# Mid-gap density of a gas heated uniformly by sputtered atoms

Sputtered atoms give up kinetic energy in collisions with the process gas. The gas passes this energy to the walls by conduction, which requires the gas between the walls to be hotter than the walls. If the pressure is held constant, hotter gas is thinner gas, so later sputtered atoms meet fewer collision partners. The derivation below finds the density midway between two parallel walls.

## 1. Premises and conventions

The walls are planes at $x=-d/2$ and $x=+d/2$, so $x=0$ is the mid-plane. The following premises define the model.

1. The state is steady, and all quantities depend on $x$ alone.
2. The gas is at rest, and no body force acts on it. Its normal stress is the pressure $p$.
3. The sputtered atoms deposit heat at the constant rate $q>0$ per unit volume. Their own contributions to the pressure and the conductivity are set to zero.
4. Heat leaves the gas by conduction alone, following Fourier's law.
5. The gas touching each wall has the wall temperature $T_w$.
6. The gas is ideal, dilute and monatomic. Its atoms collide as hard spheres of diameter $D$ and mass $m$, and their mean free path is short compared with $d$.

Temperatures are absolute. The heat flux $J$ is positive when energy flows towards larger $x$. The number density is $n$, and the subscript $w$ marks values at the walls.

## 2. How the conductivity depends on temperature

For a dilute gas of hard spheres, the first Chapman–Enskog approximation gives the thermal conductivity

$$K=\frac{75\,k_B}{64\,D^2}\sqrt{\frac{k_BT}{\pi m}} .$$

The density does not appear. The temperature appears only under the square root, so dividing by the value at $T_w$ removes every other factor:

$$K(T)=K_w\sqrt{\frac{T}{T_w}} . \tag{1}$$

Thus $K_w$ is the one property of the gas that the temperature calculation needs.

The same formula yields the mean free path, which will serve to test premise 6. In a hard-sphere gas the mean free path and the mean speed are

$$\lambda=\frac{1}{\sqrt2\,\pi D^2 n},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .$$

The first relation gives $1/D^2=\sqrt2\,\pi n\lambda$, and the second gives $\sqrt{k_BT/(\pi m)}=\bar v/\sqrt8$. Inserting both into the conductivity gives

$$K=\frac{75\pi}{128}\,n k_B\bar v\lambda,
\qquad\text{so}\qquad
\lambda_w=\frac{128\,K_w}{75\pi\,n_wk_B\bar v_w}. \tag{2}$$

## 3. The energy balance

Consider a layer of gas between $x$ and $x+\mathrm dx$, with unit area. Heat enters through its left face at the rate $J(x)$ and leaves through its right face at the rate $J(x+\mathrm dx)$. The sputtered atoms supply $q\,\mathrm dx$. The gas is at rest and carries no enthalpy through the faces. In the steady state the energy of the layer is constant, hence

$$J(x+\mathrm dx)-J(x)=q\,\mathrm dx
\quad\Longrightarrow\quad
\frac{\mathrm dJ}{\mathrm dx}=q .$$

Fourier's law is $J=-K(T)\,\mathrm dT/\mathrm dx$. Substituting it gives

$$\frac{\mathrm d}{\mathrm dx}\!\left[K_w\sqrt{\frac{T}{T_w}}\,\frac{\mathrm dT}{\mathrm dx}\right]=-q,
\qquad T(\pm d/2)=T_w . \tag{3}$$

This equation is nonlinear in $T$, because the conductivity multiplies the gradient and itself depends on $T$.

## 4. A variable that makes the equation linear

Define the heat potential, also called the Kirchhoff transform of the temperature:

$$\Theta(T)=\int_{T_w}^{T}K(T')\,\mathrm dT' .$$

By the chain rule,

$$\frac{\mathrm d\Theta}{\mathrm dx}=K(T)\frac{\mathrm dT}{\mathrm dx}=-J .$$

The bracket in equation (3) is therefore $\mathrm d\Theta/\mathrm dx$, and the problem becomes

$$\frac{\mathrm d^2\Theta}{\mathrm dx^2}=-q,\qquad \Theta(\pm d/2)=0 .$$

The boundary values vanish because the integral defining $\Theta$ has equal limits at $T=T_w$.

Integrating twice gives

$$\Theta=A+Bx-\frac{q x^2}{2}$$

with constants $A$ and $B$. The two wall conditions are

$$A+\frac{Bd}{2}-\frac{qd^2}{8}=0,\qquad
A-\frac{Bd}{2}-\frac{qd^2}{8}=0 .$$

Their difference gives $B=0$, and their sum gives $A=qd^2/8$. Therefore

$$\Theta(x)=\frac q8\left(d^2-4x^2\right). \tag{4}$$

The heat potential is a parabola whatever the function $K(T)$. The particular law (1) enters when $\Theta$ is converted back to temperature.

## 5. The temperature profile

With equation (1), the integral for the heat potential is

$$\Theta=\frac{K_w}{\sqrt{T_w}}\int_{T_w}^{T}\sqrt{T'}\,\mathrm dT'
=\frac{2K_w}{3\sqrt{T_w}}\left(T^{3/2}-T_w^{3/2}\right)
=\frac{2K_wT_w}{3}\left[\left(\frac{T}{T_w}\right)^{3/2}-1\right].$$

Equating this to equation (4) and multiplying by $3/(2K_wT_w)$ gives

$$\left(\frac{T}{T_w}\right)^{3/2}=1+\frac{3q\,(d^2-4x^2)}{16K_wT_w}.$$

It is convenient to collect the conditions in one dimensionless heating parameter,

$$s=\frac{3qd^2}{16K_wT_w} . \tag{5}$$

The right-hand side is at least 1 between the walls, so it has a positive real power $2/3$:

$$T(x)=T_w\left[1+s\left(1-\frac{4x^2}{d^2}\right)\right]^{2/3}. \tag{6}$$

The bracket is largest at $x=0$. The highest temperature therefore lies at the mid-plane:

$$T_{\rm mid}=T_w\left[1+\frac{3qd^2}{16K_wT_w}\right]^{2/3}. \tag{7}$$

The flux provides a check on the energy balance. From equation (4), $J=-\mathrm d\Theta/\mathrm dx=qx$. At the right wall this is $qd/2$, and at the left wall it is $-qd/2$, directed out of the gas. The two walls together receive $qd$ per unit area, which equals the heat deposited in the gap.

## 6. From temperature to density

The gas is at rest without a body force, so the pressures on the two faces of any layer balance. Hence $\mathrm dp/\mathrm dx=0$, and $p$ is uniform. The ideal-gas law $p=nk_BT$ then makes $nT$ uniform:

$$n(x)\,T(x)=n_wT_w,\qquad n_w=\frac{p}{k_BT_w}.$$

With equation (7), the density at the mid-plane is

$$\boxed{\;n_{\rm mid}=\frac{p}{k_BT_w}\left[1+\frac{3qd^2}{16K_wT_w}\right]^{-2/3}\;} \tag{8}$$

The prefactor $n_w$ is also the density that unheated gas at temperature $T_w$ has at the same pressure. The bracket raised to the power $-2/3$ is thus the factor by which heating changes the mid-plane density when a controller holds the pressure at $p$.

## 7. What the result implies

**Weak heating.** To first order in $s$,

$$\frac{n_{\rm mid}}{n_w}\simeq1-\frac{2s}{3}=1-\frac{qd^2}{8K_wT_w}.$$

The initial loss of density is proportional to the heating rate and to the square of the gap.

**Strong heating.** For $s\gg1$ the 1 in the bracket drops out, and $n_{\rm mid}/n_w\simeq s^{-2/3}$. At fixed $K_w$ and $T_w$, the density ratio then falls as $q^{-2/3}d^{-4/3}$.

**Comparison with a constant conductivity.** If $K$ is held at $K_w$, then $\Theta=K_w(T-T_w)$, and equation (4) gives a mid-plane temperature of

$$T_{\rm const}=T_w+\frac{qd^2}{8K_w}=T_w\left(1+\frac{2s}{3}\right).$$

The functions $(1+s)^{2/3}$ and $1+2s/3$ are equal at $s=0$. For $s>0$ the slope of the first, $\tfrac23(1+s)^{-1/3}$, is smaller than the slope $\tfrac23$ of the second. So $T_{\rm const}>T_{\rm mid}$: a constant conductivity overstates the heating, because it leaves out the better conduction of the hot gas.

**Permitted heating.** Suppose that the mid-gap density must be a fraction $f$ of the wall density, with $0<f<1$. Setting $(1+s)^{-2/3}=f$ gives $s=f^{-3/2}-1$, and equation (5) then gives

$$q_f=\frac{16K_wT_w}{3d^2}\left(f^{-3/2}-1\right). \tag{9}$$

## 8. The density averaged over the gap

An atom that crosses the whole gap samples the density at every position. Let it travel along $x$ in a straight line through gas atoms treated as fixed, with a constant collision cross section $\sigma$. Its expected number of collisions is $\sigma\int n\,\mathrm dx=\sigma d\,\bar n$, where $\bar n$ is the density averaged over the gap.

Put $u=2x/d$. The density profile is even in $u$, so the average over one half of the gap equals the average over the whole:

$$\varphi=\frac{\bar n}{n_w}=\int_0^1\left[1+s(1-u^2)\right]^{-2/3}\mathrm du . \tag{10}$$

To evaluate the integral, factor the bracket as $(1+s)(1-ku^2)$ with $k=s/(1+s)$. Since $0<k<1$, the binomial series can be integrated term by term:

$$\int_0^1(1-ku^2)^{-2/3}\mathrm du=\sum_{j=0}^{\infty}\frac{(2/3)_j}{j!}\,\frac{k^j}{2j+1},$$

where $(a)_j=a(a+1)\cdots(a+j-1)$ and $(a)_0=1$. Because $1/(2j+1)=(1/2)_j/(3/2)_j$, this sum is a Gauss hypergeometric function, and

$$\varphi=(1+s)^{-2/3}\;{}_2F_1\!\left(\tfrac12,\tfrac23;\tfrac32;\tfrac{s}{1+s}\right). \tag{11}$$

For small $s$, the integrand in equation (10) is $1-\tfrac23s(1-u^2)$ to first order. Since $\int_0^1(1-u^2)\,\mathrm du=2/3$, the average loss is $4s/9$, which is two thirds of the mid-gap loss $2s/3$.

**A sealed gap.** The average also settles what happens when the number of atoms between the walls, rather than the pressure, is fixed. Let the initial uniform density be $n_0$ at temperature $T_w$. Conservation of atoms requires $\bar n=n_0$, so the density at the walls rises to $n_w=n_0/\varphi$. The temperature profile at given $q$ is unchanged, because $K$ does not depend on density. The mid-gap density is now

$$n_{\rm mid}=n_0\,\frac{(1+s)^{-2/3}}{\varphi}. \tag{12}$$

The pressure rises by the factor $1/\varphi$ and recovers part of the density lost at the mid-plane. Equation (8) applies to fixed pressure, and equation (12) to a fixed number of atoms.

## 9. Numerical illustration: krypton heated by sputtered titanium

Titanium atoms deposit 1000 W/m³ in krypton process gas between walls 70 mm apart. The walls are at 300 K, and the pressure is held at 5 Pa. The krypton is represented by a model gas with an assumed conductivity of 0.01 W/(m K) at the wall temperature. The temperatures and densities below are therefore results of this model.

**Heating parameter.** Equation (5) gives

$s = 3qd^2/(16K_wT_w)$ = 0.306.

**Mid-gap temperature.** Equation (7) gives $T_{\rm mid}$ = 358 K, a rise of 58.5 K above the walls. With a constant conductivity, the mid-plane temperature would be 361 K.

**Mid-gap density.** The wall density is $n_w=p/(k_BT_w)$ = 1.21 × 10²¹ m⁻³. Equation (8) reduces it to $n_{\rm mid}$ = 1.01 × 10²¹ m⁻³. The ratio is 0.837, so heating removes 16.3 % of the density at the mid-plane.

Equation (6) and the uniform pressure give the values across half the gap:

| Position | Temperature (K) | Density relative to the wall |
|---|---:|---:|
| Mid-plane, $x=0$ | 358 | 0.837 |
| Halfway to the wall, $x=d/4$ | 344 | 0.871 |
| Wall, $x=d/2$ | 300 | 1 |

**Average over the gap.** Equation (11) gives $\varphi$ = 0.886. At fixed pressure, the expected number of collisions on a straight crossing is reduced by this factor. If the gap were sealed instead, equation (12) would put the mid-gap density at 0.944 of its initial value.

The density relative to that of the unheated gas is plotted against the heating rate $q$, with the gap held at 70 mm, the walls at 300 K and $K_w$ at 0.01 W/(m K). All three curves fall as the heating increases: the mid-plane density at fixed pressure falls most, the gap average at fixed pressure less, and the mid-plane density in a sealed gap least.

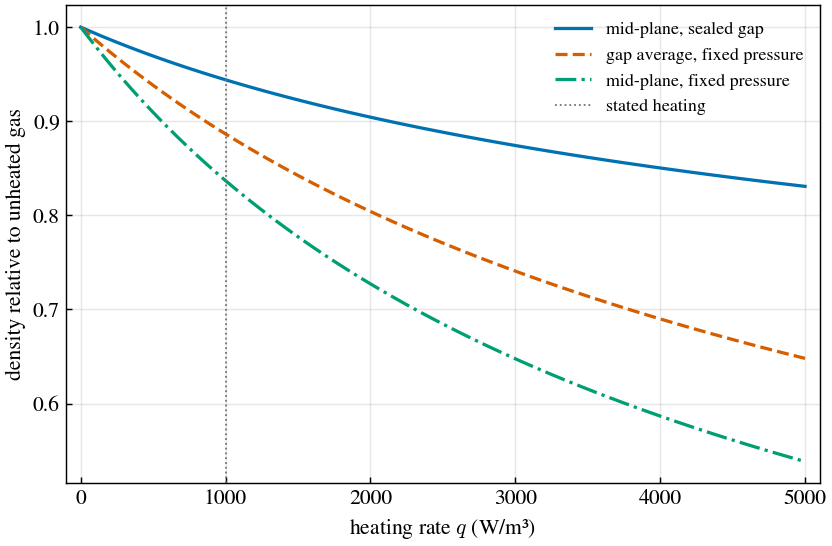

**Permitted heating.** To keep the mid-gap density at 0.9 of the wall density, equation (9) requires a heating rate of 559 W/m³.

**Test of the mean free path.** With a krypton mass of 83.798 amu, equation (2) gives $\lambda_w$ = 1.18 mm. At uniform pressure $\lambda\propto1/n\propto T$, so the mean free path at the mid-plane is 1.41 mm. This is less than one fortieth of the gap, in accordance with premise 6.

For the stated heating, gap and pressure, the model gas at the mid-plane thus has 0.837 times the density of unheated gas at the wall temperature.